# Double-layer pressure between identical charged plates

## Model and conventions

Two infinite parallel walls at $x=\pm h/2$ enclose an electrolyte that is in equilibrium with a reservoir at temperature $T$. We use SI units, $e$ is the positive elementary charge, and a prime denotes a derivative with respect to position. The results rest on five premises.

1. The solvent is an incompressible continuum of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$.
2. The ions are point charges $\pm e$. Each species has number density $n_0$ in the reservoir, where the mean potential $\psi$ is zero, and behaves as an ideal gas in that potential: $n_\pm=n_0\exp(\mp y)$ with $y=e\psi/k_BT$.
3. The walls are laterally uniform and have no electric field inside them. By Gauss's law the charge per area is $\sigma=\varepsilon\psi'(h/2)$ on the right wall and $\sigma=-\varepsilon\psi'(-h/2)$ on the left wall.
4. The walls interact through ion pressure and electric stress, and no other force is included.
5. Both walls obey the same wall law. Either the wall potential $\psi_w$ is fixed, or $\sigma=f(\psi_w)$ with a continuous, non-increasing function $f$. A constant $f$ is called fixed charge, and any other such $f$ is called charge regulation.

The disjoining pressure $P$ is the force per area on either wall, with the reservoir acting on its back. Positive pressures and forces are repulsive.

## Problem 1. The first integral

*Derive the Poisson–Boltzmann equation. Show that osmotic pressure minus Maxwell stress is uniform across the gap, and relate this constant to $P$.*

**Solution.** The charge density is $e(n_+-n_-)=-2en_0\sinh y$. Poisson's equation then reads $\varepsilon\psi''=2en_0\sinh y$, or

$$y''=\kappa^2\sinh y,\qquad \kappa^2=\frac{2e^2n_0}{\varepsilon k_BT},\tag{1}$$

where $\kappa^{-1}$ is the Debye length. The osmotic pressure of the ions is $p=k_BT(n_++n_-)=2n_0k_BT\cosh y$, and its gradient is

$$p'=2en_0\sinh y\;\psi'=\varepsilon\psi''\psi'=\left(\tfrac12\varepsilon\psi'^2\right)'.$$

The quantity $\tfrac12\varepsilon\psi'^2$ is the $xx$ component of the Maxwell stress, a tension along the field. Hence $p-\tfrac12\varepsilon\psi'^2$ has the same value on each plane in the gap. The same equation says that the ion pressure gradient balances the electric force on the fluid, so the solvent's contribution to the pressure is uniform and cancels from the force on a wall.

Now take a slab that contains the right wall and reaches from a plane $x$ in the gap to a plane deep in the reservoir behind the wall. Per area, it is pushed to the right by $p-\tfrac12\varepsilon\psi'^2$ and to the left by $2n_0k_BT$. The external force that holds the wall in place balances the difference, so

$$P=2n_0k_BT(\cosh y-1)-\tfrac12\varepsilon\psi'^2.\tag{2}$$

For the later problems we define a potential variable and a field variable,

$$s=\sinh\frac y2,\qquad q=\frac{y'}{2\kappa}.$$

With $\cosh y-1=2s^2$ and $\varepsilon(k_BT/e)^2=2n_0k_BT/\kappa^2$, equation (2) becomes

$$P=4n_0k_BT\,(s^2-q^2).\tag{3}$$

## Problem 2. Identical walls do not attract

*(a) Show that the potential is even in $x$. (b) Deduce that $P\ge0$. (c) Show that the conclusion can fail if $f$ is allowed to increase.*

**Solution.** (a) Let $y_1$ and $y_2$ be two solutions of (1) for the same gap and wall law, and put $u=y_1-y_2$. Subtract the two equations, multiply by $u$ and integrate by parts:

$$\big[uu'\big]_{-h/2}^{h/2}=\int_{-h/2}^{h/2}\Big[u'^2+\kappa^2(y_1-y_2)(\sinh y_1-\sinh y_2)\Big]dx.$$

Because $\sinh$ is increasing, the right side is positive unless $u$ vanishes throughout the gap. At fixed potential the left side is zero. For a law $\sigma=f(\psi_w)$, premise 3 turns the left side into

$$\frac{e^2}{\varepsilon(k_BT)^2}\sum_{\text{walls}}(\psi_1-\psi_2)\big[f(\psi_1)-f(\psi_2)\big],$$

which is zero or negative because $f$ does not increase. In both cases $u=0$, so the solution is unique. The walls obey the same law, so the mirror image $y(-x)$ of a solution is a solution too. Uniqueness then gives $y(-x)=y(x)$.

(b) An even potential has zero slope at the midplane. Evaluating (2) there, with $\psi_{\rm mid}=\psi(0)$, gives

$$\boxed{P=2n_0k_BT\left[\cosh\frac{e\psi_{\rm mid}}{k_BT}-1\right]\ge0.}\tag{4}$$

Equality requires $y(0)=y'(0)=0$. The solution of (1) with these initial values is $y=0$, which describes uncharged walls. Identical charged walls therefore repel at each separation.

The same step covers two walls with unequal charges of the same sign. By premise 3, $\psi'$ has opposite signs at the two walls and so vanishes on some plane between them. On that plane (2) again gives $P\ge0$.

(c) Take the solution of (1) with $y(0)=0$ and $y'(0)>0$, in a gap narrow enough for it to stay finite. It is odd in $x$, so the walls have opposite potentials $\pm\psi_w$ and opposite charges $\pm\sigma$. Both walls then satisfy one and the same law, charge equal to $C$ times potential, with $C=\sigma/\psi_w>0$. Equation (2) at the midplane gives $P=-\tfrac12\varepsilon\psi'(0)^2<0$. Equal wall laws thus do not by themselves force a symmetric solution, and the condition on $f$ in premise 5 cannot simply be dropped.

## Problem 3. The isolated wall

*Find the potential at distance $z$ from a single wall of potential $\psi_0$, and the charge $\sigma_0$ of that wall.*

**Solution.** Far from the wall both $y$ and $y'$ vanish, so the constant in (3) is zero and $q^2=s^2$. The decaying branch is $y'=-2\kappa\sinh(y/2)$. Since the derivative of $\ln|\tanh(y/4)|$ with respect to $y$ is $1/[2\sinh(y/2)]$, separation of variables gives

$$\tanh\frac y4=\gamma\exp(-\kappa z),\qquad \gamma=\tanh\frac{e\psi_0}{4k_BT}.\tag{5}$$

At large $\kappa z$ the potential approaches $y=4\gamma\exp(-\kappa z)$. Gauss's law, $\sigma_0=-\varepsilon\psi'(0)$, yields the Grahame equation

$$\sigma_0=\sigma_*s_0,\qquad s_0=\sinh\frac{y_0}2,\qquad \sigma_*=\frac{2\varepsilon\kappa k_BT}{e}=\frac{4en_0}{\kappa},\tag{6}$$

with $y_0=e\psi_0/k_BT$. For a wall with $\sigma=f(\psi_w)$, the potential $\psi_0$ is the root of $f(\psi_0)=\sigma_*s_0$. There is a single root, because the left side is continuous and does not increase while the right side rises from $-\infty$ to $\infty$. From here on $\psi_0$, $\sigma_0$, $s_0$ and $\gamma$ refer to the isolated wall, whichever law it obeys.

## Problem 4. The pressure at a finite gap

*(a) Reduce the relation between $P$ and $h$ to one integral. (b) Show that, for a given $\psi_0$, the pressure under charge regulation lies between those at fixed potential and fixed charge. (c) Find an upper bound on $P$ that does not contain the wall charge.*

**Solution.** Equations (1) and (2) are unchanged when all potentials and charges change sign, so we take $\psi_0>0$. The midplane potential is then positive. If it were not, (1) would give $\psi_w\le0$ and $\sigma\le0$, which contradicts both $\psi_w=\psi_0$ and $f(\psi_w)\ge f(\psi_0)>0$.

(a) Let $a$ be the value of $s$ at the midplane, and let $H=\kappa h/2$. Equation (3) gives

$$P=4n_0k_BT\,a^2,\qquad s^2=q^2+a^2.\tag{7}$$

By (1), $q'=\tfrac12\kappa\sinh y=\kappa s\sqrt{1+s^2}$. Thus $q$ rises from zero at the midplane to $q_w=\sigma/\sigma_*$ at the right wall, and integrating $dx=dq/q'$ over that half of the gap gives

$$H=\int_0^{q_w}\frac{dq}{\sqrt{(q^2+a^2)(1+q^2+a^2)}}.\tag{8}$$

The wall law enters through the upper limit:

$$q_w=\sqrt{s_0^2-a^2}\ \ \text{(fixed potential)},\qquad q_w=s_0\ \ \text{(fixed charge)}.\tag{9}$$

In both cases an increase of $a$ lowers the integrand and does not raise the upper limit. So $H$ falls monotonically, from infinity as $a\to0$ to zero as $a\to s_0$ (fixed potential) or $a\to\infty$ (fixed charge). Each gap has a single $a$, and the pressure decreases as the gap widens. We call the two pressures $P_\psi$ and $P_\sigma$.

(b) Let $s_w$ be the value of $s$ at a regulating wall, and suppose that $s_w<s_0$. Then $\psi_w<\psi_0$, so $\sigma\ge\sigma_0$ and $q_w\ge s_0$. But (7) gives $s_w\ge q_w$, a contradiction. Hence $s_w\ge s_0$, which in turn implies $\sigma\le\sigma_0$. With (7) these two inequalities become

$$s_0^2-a^2\le q_w^2\le s_0^2.\tag{10}$$

At a given $a$, the gap (8) is therefore no larger than the fixed-charge gap and, for $a<s_0$, no smaller than the fixed-potential gap. For $a\ge s_0$ the pressure already exceeds each value of $P_\psi$. Both limiting gaps decrease with $a$, so at a given $h$

$$P_\psi\le P\le P_\sigma.\tag{11}$$

(c) The integrand of (8) is smaller than $1/(q^2+a^2)$, whose integral from zero to infinity is $\pi/2a$. Hence $a<\pi/\kappa h$, and (7) gives

$$P<\frac{4\pi^2n_0k_BT}{(\kappa h)^2}=\frac{2\pi^2\varepsilon}{h^2}\left(\frac{k_BT}{e}\right)^2.\tag{12}$$

This bound contains neither the wall charge nor the salt concentration.

## Problem 5. Wide gaps

*Find the leading behaviour of $P$ as $\kappa h\to\infty$ at a given $\psi_0$, for any wall law allowed by premise 5.*

**Solution.** The bound $a<\pi/\kappa h$ shows that $a\to0$, and (10) then shows that $q_w\to s_0$. The integral (8) diverges in this limit, so we separate the divergent part. With $s=\sqrt{q^2+a^2}$, the integral of $1/s$ is elementary, and

$$H=\operatorname{arsinh}\frac{q_w}{a}+\int_0^{q_w}\frac1s\left(\frac1{\sqrt{1+s^2}}-1\right)dq.$$

The first term differs from $\ln(2s_0/a)$ by an amount that tends to zero. The remaining integrand is bounded and continuous, so we may set $a=0$ in it:

$$\int_0^{s_0}\frac1q\left(\frac1{\sqrt{1+q^2}}-1\right)dq=-\ln\frac{1+\sqrt{1+s_0^2}}{2}.$$

The half-angle formula gives $\gamma=s_0/\big(1+\sqrt{1+s_0^2}\big)$. Adding the two terms, we find $H-\ln(4\gamma/a)\to0$, that is,

$$a\simeq4\gamma\exp(-\kappa h/2),$$

where $\simeq$ means that the ratio of the two sides tends to one. The midplane value of $y$ is $2\operatorname{arsinh}a\simeq8\gamma\exp(-\kappa h/2)$. This is the sum of two isolated-wall tails from Problem 3, each taken at $z=h/2$, so superposition at the midplane follows from the nonlinear equation without a restriction to small $\psi_0$. Inserting $a$ in (7) gives

$$\boxed{P\simeq P_\infty=64\,n_0k_BT\,\gamma^2\exp(-\kappa h).}\tag{13}$$

The wall law enters this limit through the single number $\gamma$. Walls with the same isolated potential share the same asymptote.

## Problem 6. The interaction free energy

*The free energy per area, $W(h)=\int_h^\infty P\,d\tilde h$, is the reversible work needed to bring the walls from infinite separation to $h$. (a) Find it for wide gaps. (b) Reduce it to one integral at any gap, for fixed potential and for fixed charge.*

**Solution.** (a) By (4), $W$ is positive for identical charged walls and decreases with $h$. Since $P/P_\infty\to1$, the ratio of their integrals from $h$ to infinity also tends to one, and

$$\boxed{W\simeq W_\infty=\frac{64\,n_0k_BT\,\gamma^2}{\kappa}\exp(-\kappa h).}\tag{14}$$

(b) Write $W=(8n_0k_BT/\kappa)\,w$. By (7), the relation $dW/dh=-P$ becomes $dw/dH=-a^2$. Define

$$J(a)=\int_0^{q_w}\left(2\operatorname{arsinh}\sqrt{q^2+a^2}-y_0\right)dq,$$

whose integrand is $y-y_0$. On differentiating with respect to $a$, the upper limit contributes $(y_w-y_0)\,dq_w/da$, where $y_w$ is the wall value of $y$. The first factor vanishes at fixed potential and the second at fixed charge. The derivative of the integrand is $2a$ times the integrand of (8), so $dJ/da=2aH$.

It follows that $d(J-a^2H)=-a^2\,dH$, so $w$ and $J-a^2H$ differ by a constant. As $a\to0$, we have $w\to0$ and $a^2H\to0$, while $J\to-2[\cosh(y_0/2)-1]$. This fixes the constant:

$$W=\frac{8n_0k_BT}{\kappa}\left[J(a)-a^2H+2\left(\cosh\frac{y_0}{2}-1\right)\right].\tag{15}$$

Integrating (11) shows that the two values given by (15) enclose the free energy of regulating walls with the same $\psi_0$.

## Problem 7. Crossed cylinders

*Two cylinders of radius $R$ cross at right angles, with closest distance $D$. Take $D\ll R$ and $\kappa^{-1}\ll R$, and adopt the Derjaguin approximation as a further premise: each area element feels the planar pressure at its local gap. Find the force $F$.*

**Solution.** Let $\xi$ and $\eta$ be coordinates along the two axes, measured from the point of closest approach. To second order the surfaces recede by $\eta^2/2R$ and $\xi^2/2R$, so the local gap is $h=D+\rho^2/2R$ with $\rho^2=\xi^2+\eta^2$. A ring of constant gap has area $2\pi\rho\,d\rho=2\pi R\,dh$. Summing the pressure over the rings of this parabolic profile gives

$$\frac FR=2\pi\int_D^\infty P\,dh=2\pi W(D).\tag{16}$$

The force is therefore repulsive at each $D$. For $\kappa D\gg1$, equation (14) gives

$$\frac FR\simeq\frac{F_\infty}{R}=A\exp(-\kappa D),\qquad A=\frac{128\pi n_0k_BT\,\gamma^2}{\kappa}.\tag{17}$$

A plot of $\ln(F/R)$ against $D$ approaches a straight line. Its slope $-\kappa$ is set by the electrolyte, and its intercept determines $\gamma^2$. The force thus fixes the magnitude of $\psi_0$ and leaves its sign open.

## Problem 8. Mica against mica in potassium nitrate

*In a surface force apparatus, two crossed mica cylinders face each other across 1 mM aqueous KNO₃ at 298 K. Model the salt as fully dissociated into K⁺ and NO₃⁻, and the mica sheets as identical walls obeying premises 1 to 5. Use an assumed relative permittivity of 80, an assumed isolated-wall potential of −100 mV and an assumed radius of 1 cm. (a) Find the Debye length, the wall charge and the amplitudes of the asymptotic laws. (b) Compare these laws with the full solutions. (c) Decide what the force curve can reveal about the walls.*

**Solution.** The numbers below rest on the assumed parameters and are results for this model of the experiment.

(a) The concentration corresponds to a number density $n_0$ of 6.02 × 10²³ m⁻³, and $n_0k_BT$ is 2.48 kPa. Equation (1) gives a Debye length of 9.71 nm.

The assumed potential is negative, so we use the sign symmetry of Problem 4 and work with magnitudes. Then $y_0$ is 3.89, $s_0$ is 3.43 and $\gamma$ is 0.750. By (6) the isolated wall carries a negative charge of magnitude 12.9 mC/m². The factors in front of the exponentials are 89.3 kPa for the pressure (13), 0.867 mJ/m² for the free energy (14), and 5.44 mN/m for $F/R$ in (17).

(b) For each gap we solve (8) for $a$ with each of the two limits (9), and obtain the pressure between flat walls from (7).

| $h$ (nm) | $\kappa h$ | $P_\psi$ (kPa) | $P_\sigma$ (kPa) | $P_\infty$ (kPa) |
|---|---|---|---|---|
| 5 | 0.515 | 67.1 | 96.1 | 53.3 |
| 10 | 1.03 | 31.9 | 35.6 | 31.9 |
| 20 | 2.06 | 9.70 | 9.94 | 11.4 |
| 60 | 6.18 | 0.181 | 0.181 | 0.185 |

At 5 nm the asymptote lies below both full solutions, and at 20 nm it lies above both. It is therefore neither an upper nor a lower bound. At 60 nm it exceeds $P_\psi$ by 2.2% and $P_\sigma$ by 2.2%.

The two full solutions spread apart in gaps narrower than the Debye length and merge in wider ones, while the straight line of the asymptote (13) crosses both and then approaches them from above. The figure shows these three pressures on a logarithmic scale against the gap, for 1 mM salt at 298 K with $\varepsilon_r$ = 80 and $\psi_0$ = −100 mV. By (11), the pressure between regulating walls with the same $\psi_0$ lies between the curves for $P_\psi$ and $P_\sigma$.

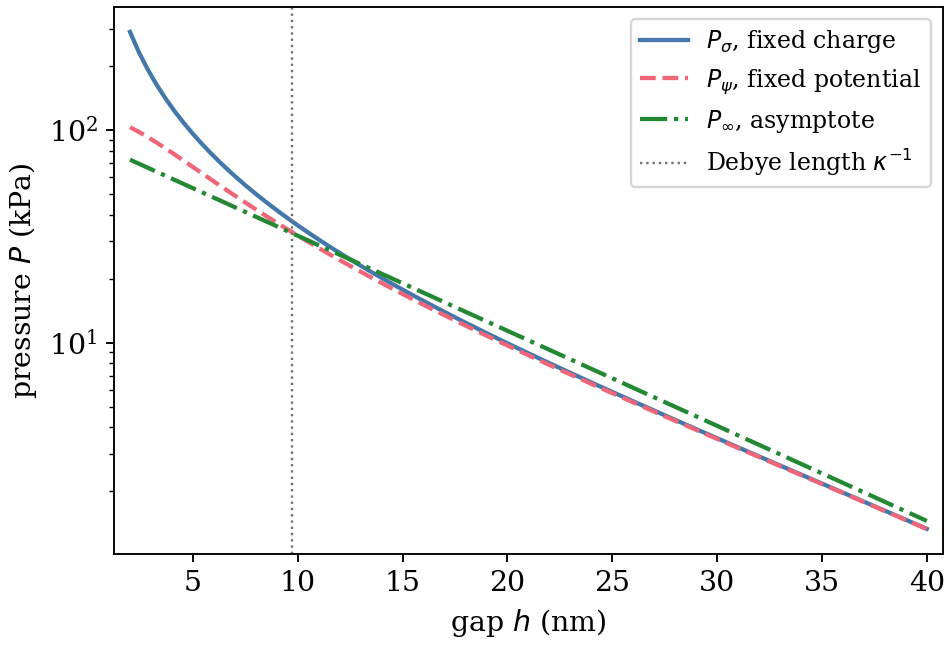

The same values of $a$, inserted in (15) and (16), give the force between the cylinders at fixed potential and at fixed charge.

| $D$ (nm) | $F_\psi/R$ (mN/m) | $F_\sigma/R$ (mN/m) | $F_\infty/R$ (mN/m) |
|---|---|---|---|
| 5 | 3.22 | 3.67 | 3.25 |
| 10 | 1.75 | 1.83 | 1.94 |
| 20 | 0.606 | 0.613 | 0.694 |
| 60 | 0.0111 | 0.0111 | 0.0113 |

For the assumed radius, $\kappa R$ is 1.0 × 10⁶ and $D/R$ is at most 6.0 × 10⁻⁶, so the geometric conditions of Problem 7 are met. The force at fixed potential is 111 nN at 60 nm.

(c) At 60 nm the fixed-charge force exceeds the fixed-potential force by 0.021%, whereas at 5 nm it exceeds it by 14%. Regulating walls lie between these limits. The tail of the curve thus determines $\kappa$ and $|\psi_0|$, while the narrow gaps distinguish the wall laws.

Because $\gamma^2<1$, the amplitude $A$ in this electrolyte stays below 9.67 mN/m however large the surface potential is. By (4) and (16), no choice of $\psi_0$ or of a non-increasing $f$ makes the force negative. An attraction between the two mica surfaces would therefore require a departure from at least one of the five premises or from the Derjaguin approximation.